**Bleaching of a sodium tungsten bronze film: the Faughnan law**

**Problem**

A coloured NaₓWO₃ film of thickness L = 200 nm and uniform composition x = 0.2 lies between an electron-conducting back contact and an electrolyte that accepts Na⁺. A constant voltage V = 1 V drives Na⁺ into the electrolyte, while one electron per ion leaves through the back contact. A bleached, sodium-free layer of thickness s grows from the electrolyte side towards the back contact. It is already s₀ = 10 nm thick when observation begins.

The film is a model system with these assumed parameters:

- density of W sites N = 1.8 × 10²² cm⁻³
- relative permittivity of the bleached layer εᵣ = 50
- Na⁺ mobility in the bleached layer μ = 10⁻⁸ cm²/(V s)

The boundary between the coloured and bleached regions is sharp. The whole of V drops across the bleached layer, whose host lattice carries no net charge. The ions move by drift alone, with constant μ. The coloured region supplies as many ions as the layer can carry, so the field vanishes at the boundary. J denotes the magnitude of the current density.

(a) Derive s(t) and J(t) for slow growth of the layer.
(b) Find the time needed to bleach the film.
(c) Find s and J at t = 60 s, and the effect of doubling V.
(d) Check that the growth is slow.

**Solution**

**(a) Growth law.** Let z run from the coloured boundary (z = 0) to the electrolyte (z = s), and let q(z) be the charge density of the ions in transit. For slow growth J is uniform across the layer, and with ε = εᵣε₀

ε dE/dz = q, J = qμE.

Eliminating q gives εμE dE/dz = J. With E(0) = 0 this integrates to

E(z) = [2Jz/(εμ)]^(1/2).

The voltage is the integral of E over the layer:

V = (2/3)[2J/(εμ)]^(1/2) s^(3/2), so J = 9εμV²/(8s³).

The coloured region holds the ionic charge density ρ = exN, where e is the elementary charge. If the charge in transit is small compared with the charge already removed, every advance ds delivers the charge ρ ds per unit area to the electrolyte:

ρ ds/dt = J = 9εμV²/(8s³).

Separating the variables and integrating from s₀ at time t₀ gives

s⁴ − s₀⁴ = 9εμV²(t − t₀)/(2ρ).

The origin of time is free. Choosing t₀ = 2ρs₀⁴/(9εμV²) makes the law extrapolate to s = 0 at t = 0:

s⁴ = 9εμV²t/(2ρ).

Inserting this s into J gives

J = (1/8)(9εμV²)^(1/4) (2ρ)^(3/4) t^(−3/4).

Hence J ∝ V^(1/2) t^(−3/4) for s₀ ≤ s ≤ L.

Two parallel straight lines of slope −3/4 represent J(t) on logarithmic axes, the one for V = 2.00 V lying above the one for V = 1 V by the factor √2. The fixed parameters are x = 0.2, N = 1.8 × 10²² cm⁻³, εᵣ = 50 and μ = 10⁻⁸ cm²/(V s), and the film is still bleaching at both voltages over the times shown.

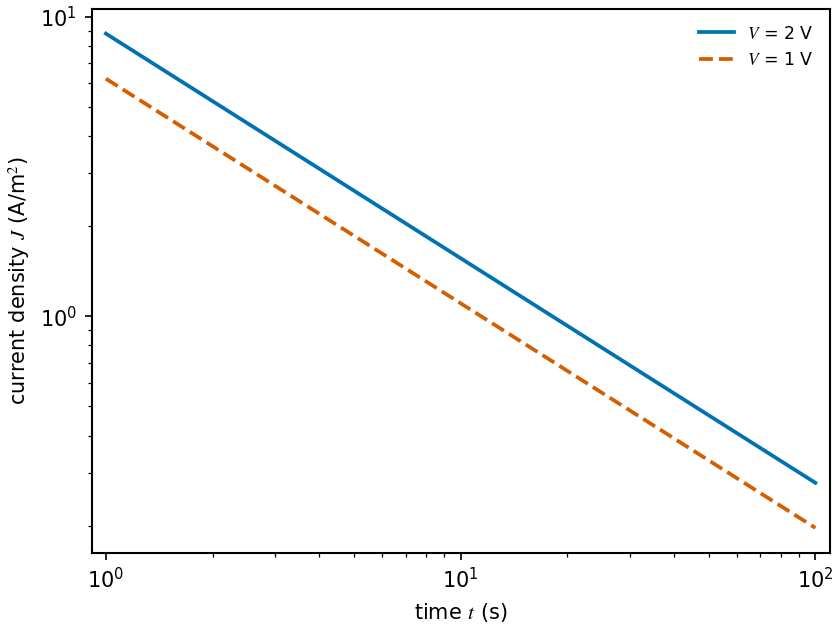

**(b) Bleaching time.** Setting s = L gives

t_b = 2ρL⁴/(9εμV²).

The data give ρ = 577 C/cm³ and ε = 4.43 × 10⁻¹² C/(V cm). With L = 2.00 × 10⁻⁵ cm,

t_b = 2 (577 C/cm³)(2.00 × 10⁻⁵ cm)⁴ / [9 (4.43 × 10⁻¹² C/(V cm))(10⁻⁸ cm²/(V s))(1 V)²] = 463 s.

The units are (C cm)/(C cm/s) = s. Observation begins at t₀ = t_b(s₀/L)⁴ = 0.00290 s, so the observed bleaching time t_b − t₀ equals t_b to three figures.

**(c) Layer and current at 60 s.** From s = L(t/t_b)^(1/4),

s = (200 nm)(60 s/463 s)^(1/4) = 120 nm.

The current density is then

J = 9εμV²/(8s³) = 0.288 A/m².

At the end of bleaching, s = L and J = ρL/(4t_b) = 0.0623 A/m². This is one quarter of the mean current density ρL/t_b.

Doubling V divides t_b by 4, to 116 s. At t = 60 s the film is then still bleaching, and J is larger by the factor √2, which gives 0.408 A/m².

**(d) Slow growth.** By Gauss's law, the charge in transit per unit area is

Q = εE(s) = 3εV/(2s).

Its ratio to the charge removed from the coloured region is

r = Q/(ρs) = 3εV/(2ρs²).

The transit time of an ion is τ = Q/J = 4s²/(3μV), and the growth time of the layer is s/(ds/dt) = ρs/J. Their ratio is also Q/(ρs) = r. A small r therefore justifies both the uniform J and the charge balance used in (a).

At the given voltage r = 0.0115 for s = s₀, and it falls as 1/s² to 2.88 × 10⁻⁵ for s = L. Both conditions are thus met throughout the observed bleaching.